Noise cost of multicolour correction for mark asymmetry

STATEMENT

A mark is read in K colours. Colour i returns the position

xᵢ = x + a sᵢ + eᵢ,  i = 1, …, K.

Here x is the wanted position, a is an unknown asymmetry common to all colours, sᵢ is the known sensitivity of colour i to that asymmetry, and eᵢ is noise. The premises are:

(P1) The noises eᵢ are independent, with mean zero and the same variance σ² > 0.
(P2) The sensitivities are known and at least two of them differ.
(P3) Nothing is known about x and a beforehand; each may be any real number.

Write all averages over the K colours with weight 1/K:

m = mean(s) = (1/K) Σ sᵢ,
q = mean(s²) = (1/K) Σ sᵢ²,
V = var(s) = (1/K) Σ (sᵢ − m)² = q − m².

V is thus the population variance, with divisor K. By (P2), V > 0.

Result 1. Among all estimators of x that are linear in the readings and unbiased for every x and a, the smallest variance is

Var(X) = σ² q/(K V) = σ² mean(s²)/(K var(s)).

It is reached by X = Σ wᵢ xᵢ with the weights

wᵢ = (q − m sᵢ)/(K V).

Result 2. If the noise is also Gaussian, no unbiased estimator of finite variance, linear or not, has a smaller variance.

Result 3. For two colours the standard deviation of the corrected position is

σ_X = σ √(s₁² + s₂²)/|s₁ − s₂|.

Result 4. Relative to the case of a known asymmetry, the variance grows by the factor

q/V = 1 + m²/V.

Result 5. If m ≠ 0, the corrected position has a smaller mean squared error than the plain mean of the readings exactly when |a| > σ/√(K V).

PROOF OF RESULT 1

Step 1: what unbiasedness demands. Take a linear estimator T = c + Σ uᵢ xᵢ with fixed c and uᵢ. Since the noise has mean zero, its expectation is

E[T] = c + x Σ uᵢ + a Σ uᵢ sᵢ.

This equals x for every x and a exactly when

c = 0,  Σ uᵢ = 1,  Σ uᵢ sᵢ = 0.

The second condition passes the position through unchanged. The third removes the asymmetry.

Step 2: the proposed weights satisfy these conditions. Write them as

wᵢ = α + β sᵢ,  α = q/(K V),  β = −m/(K V).

With Σ sᵢ = K m and Σ sᵢ² = K q,

Σ wᵢ = K α + K m β = (q − m²)/V = 1,
Σ wᵢ sᵢ = K m α + K q β = (m q − q m)/V = 0.

So X = Σ wᵢ xᵢ is unbiased.

Step 3: its variance. Independence removes the cross terms, so Var(X) = σ² Σ wᵢ². Replace one factor wᵢ by α + β sᵢ and use Step 2:

Σ wᵢ² = α Σ wᵢ + β Σ wᵢ sᵢ = α.

Therefore Var(X) = σ² α = σ² q/(K V).

Step 4: no other unbiased weights do better. Let uᵢ be any weights that satisfy the conditions of Step 1. Then

Σ uᵢ wᵢ = α Σ uᵢ + β Σ uᵢ sᵢ = α.

Expanding the square gives

Σ (uᵢ − wᵢ)² = Σ uᵢ² − 2α + α = Σ uᵢ² − α.

The left side is not negative, so Σ uᵢ² ≥ α, with equality exactly when uᵢ = wᵢ for every i. Multiplication by σ² proves Result 1 and shows that the optimal weights are unique. ∎

The role of (P2) is visible in Step 1. If all sensitivities equal one nonzero value s, then Σ uᵢ sᵢ = s Σ uᵢ = s, which contradicts the third condition, and no linear unbiased estimator exists. If all sensitivities are zero, the asymmetry does not enter the readings, and their plain mean is unbiased with variance σ²/K. The formula with V in the denominator applies to neither case.

PROOF OF RESULT 2

Let the noise be Gaussian. The joint probability density of the readings is

f = (2πσ²)^(−K/2) exp[−Σ (xᵢ − x − a sᵢ)²/(2σ²)].

With eᵢ = xᵢ − x − a sᵢ, its logarithmic derivatives are

∂ ln f/∂x = Σ eᵢ/σ²,  ∂ ln f/∂a = Σ sᵢ eᵢ/σ².

Let T be any function of the readings with E[T] = x and finite variance for every x and a. The Gaussian densities form an exponential family, for which expectations of integrable functions may be differentiated under the integral. Apply the operator α ∂/∂x + β ∂/∂a to both sides of E[T] = x. The right side gives α. The left side gives

E[T Σ (α + β sᵢ) eᵢ]/σ² = E[T Σ wᵢ eᵢ]/σ².

By Step 2, Σ wᵢ eᵢ = X − x. This has mean zero, so the last expression equals Cov(T, X)/σ². Hence

Cov(T, X) = σ² α = Var(X).

The Cauchy–Schwarz inequality states Cov(T, X)² ≤ Var(T) Var(X). Insert the covariance and divide by Var(X)², which is positive because q ≥ V > 0:

Var(T) ≥ Var(X). ∎

PROOF OF RESULT 3

For K = 2,

m = (s₁ + s₂)/2,  q = (s₁² + s₂²)/2,
V = q − m² = (2s₁² + 2s₂² − s₁² − 2s₁s₂ − s₂²)/4 = (s₁ − s₂)²/4.

Result 1 then gives

Var(X) = σ² · [(s₁² + s₂²)/2]/[2 (s₁ − s₂)²/4] = σ² (s₁² + s₂²)/(s₁ − s₂)².

The positive square root is Result 3. ∎

The two conditions Σ uᵢ = 1 and Σ uᵢ sᵢ = 0 now fix both weights:

w₁ = −s₂/(s₁ − s₂),  w₂ = s₁/(s₁ − s₂),

so that

X = (s₁ x₂ − s₂ x₁)/(s₁ − s₂).

A second form of the variance shows how the signs of the sensitivities matter. Since s₁² + s₂² = [(s₁ − s₂)² + (s₁ + s₂)²]/2,

Var(X) = (σ²/2) [1 + (s₁ + s₂)²/(s₁ − s₂)²].

Three consequences follow.

• The smallest value, σ²/2, occurs exactly when s₁ = −s₂. The weights are then both 1/2.
• The variance exceeds σ², that of a single reading, exactly when s₁² + s₂² > (s₁ − s₂)², which means s₁s₂ > 0. Two sensitivities of the same sign thus give a corrected position noisier than either reading.
• If s₂ approaches a fixed nonzero s₁, the numerator of Result 3 tends to √2 |s₁| and the denominator to zero, so the error grows without bound.

PROOF OF RESULT 4

Suppose first that a is known. Then the quantities xᵢ − a sᵢ = x + eᵢ are available, and unbiased weights need satisfy Σ uᵢ = 1 alone. The Cauchy–Schwarz inequality gives 1 = (Σ uᵢ)² ≤ K Σ uᵢ², so the smallest variance of a linear unbiased estimator is σ²/K, reached at uᵢ = 1/K. Dividing Result 1 by σ²/K gives

q/V = (V + m²)/V = 1 + m²/V. ∎

The factor equals 1 exactly when m = 0. It is unchanged when all sensitivities are multiplied by the same nonzero number, because m² and V are both multiplied by its square. The noise cost therefore depends on the ratios of the sensitivities, and a common rescaling does not reduce it.

PROOF OF RESULT 5

Step 1: estimate the asymmetry. Define

A = Σ vᵢ xᵢ,  vᵢ = (sᵢ − m)/(K V).

Since Σ (sᵢ − m) = 0 and Σ (sᵢ − m) sᵢ = K q − K m² = K V, the weights obey Σ vᵢ = 0 and Σ vᵢ sᵢ = 1. Thus E[A] = a. The variance is

Var(A) = σ² Σ (sᵢ − m)²/(K V)² = σ²/(K V).

Step 2: split the corrected position. Let M = (1/K) Σ xᵢ be the plain mean. The weight of reading i in M − m A is

1/K − m (sᵢ − m)/(K V) = (V + m² − m sᵢ)/(K V) = (q − m sᵢ)/(K V) = wᵢ.

Hence X = M − m A: the correction subtracts from the mean the estimated asymmetry times the mean sensitivity. The covariance of M and A is σ² Σ vᵢ/K = 0, so

Var(X) = σ²/K + m² σ²/(K V).

The second term is the noise brought in by the estimate of a.

Step 3: compare mean squared errors. The plain mean has bias a m and variance σ²/K, hence mean squared error σ²/K + a² m². The corrected position has no bias, so its mean squared error is its variance. The difference is

E[(M − x)²] − E[(X − x)²] = m² [a² − σ²/(K V)].

For m ≠ 0 this is positive exactly when |a| > σ/√(K V). ∎

By Step 1 the threshold is the standard deviation of A. Correction thus lowers the mean squared error when the actual asymmetry exceeds the standard deviation with which the same readings determine it. For two colours K V = (s₁ − s₂)²/2, and the threshold is √2 σ/|s₁ − s₂|.

TWO FURTHER CONSEQUENCES

More colours. Add a further reading that obeys the same premises. The old optimal weights, with weight zero for the new reading, are still unbiased. The new minimum variance is therefore not larger than the old one.

As an example for general K ≥ 2, let sᵢ = i s₀ with s₀ ≠ 0. The sums of the first K integers and of their squares give m = s₀ (K + 1)/2 and q = s₀² (K + 1)(K + 1/2)/3, so V = s₀² (K² − 1)/12 and

Var(X) = 4σ² (K + 1/2)/[K (K − 1)].

Wrong sensitivities. Suppose that the true sensitivities are sᵢ + δᵢ, with fixed errors δᵢ, while the weights are computed from sᵢ. Since Σ wᵢ sᵢ = 0, the corrected position acquires the bias a Σ wᵢ δᵢ. The Cauchy–Schwarz inequality and Σ wᵢ² = Var(X)/σ² give

|bias| ≤ |a| (σ_X/σ) √(Σ δᵢ²).

The ratio σ_X/σ that multiplies the reading noise thus also enters the bound on the bias from calibration errors.

NUMERICAL ILLUSTRATION: TWO NEAR-INFRARED READINGS THROUGH AN AMORPHOUS CARBON HARD MASK

Consider a model alignment mark below an amorphous carbon hard mask, read at the vacuum wavelengths 800 nm and 1000 nm. Let x be the displacement of the mark from its nominal position, and let a be the height difference between the two sides of the mark floor. Both are lengths, so the sensitivities are pure numbers: nanometres of apparent displacement per nanometre of height difference.

The assumed sensitivities are s₁ = 0.9 at the shorter wavelength and s₂ = 0.3 at the longer one. They are taken to include the whole effect of the hard mask on the response to asymmetry. The assumed noise is σ = 0.2 nm for each reading, independent between the two and of mean zero. The given readings are x₁ = 3.5 nm and x₂ = 2.0 nm.

The weights are

w₁ = −s₂/(s₁ − s₂) = −0.500,
w₂ = s₁/(s₁ − s₂) = 1.50.

The corrected displacement is

X = w₁ x₁ + w₂ x₂ = 1.25 nm,

whereas the plain mean of the readings is 2.75 nm. The standard deviation of the corrected displacement is

σ_X = σ √(s₁² + s₂²)/|s₁ − s₂| = 0.316 nm.

With a known asymmetry, two readings would give σ/√2 = 0.141 nm. The correction therefore multiplies the variance by 5 and the standard deviation by 2.24. Both sensitivities are positive, and σ_X accordingly exceeds the noise of a single reading.

The standard deviation σ_X of the corrected displacement is plotted against the sensitivity s₂ of the second reading, with s₁ = 0.9 and σ = 0.2 nm held fixed. It touches the known-asymmetry value σ/√2 at s₂ = −s₁, crosses the noise σ of a single reading at s₂ = 0, and rises steeply as s₂ approaches s₁.

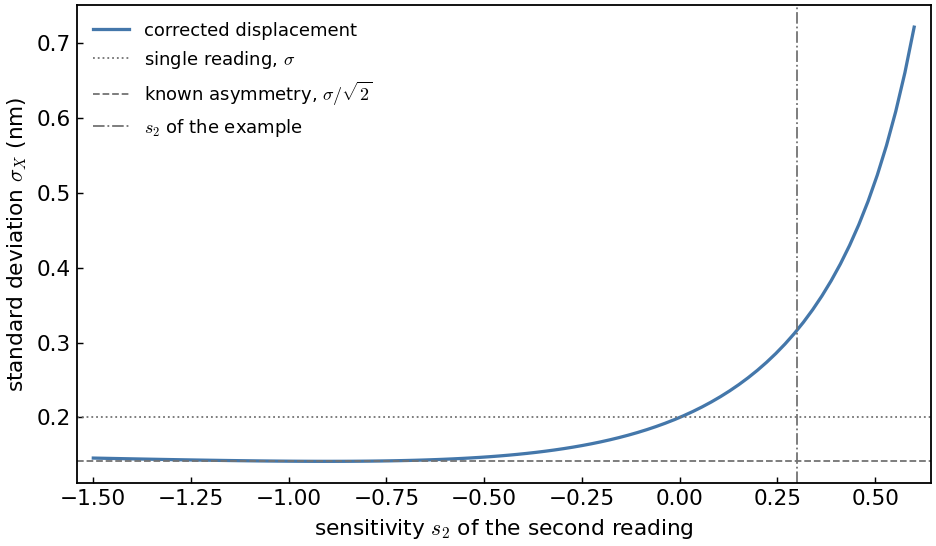

The estimated height difference is

A = (x₁ − x₂)/(s₁ − s₂) = 2.50 nm,

with standard deviation √2 σ/|s₁ − s₂| = 0.471 nm. By Result 5, the latter length is also the break-even asymmetry: for an actual |a| above it, the corrected displacement has a smaller mean squared error than the plain mean. These numbers belong to the model with its assumed sensitivities and noise. Its result is a displacement of 1.25 nm with a standard deviation of 0.316 nm.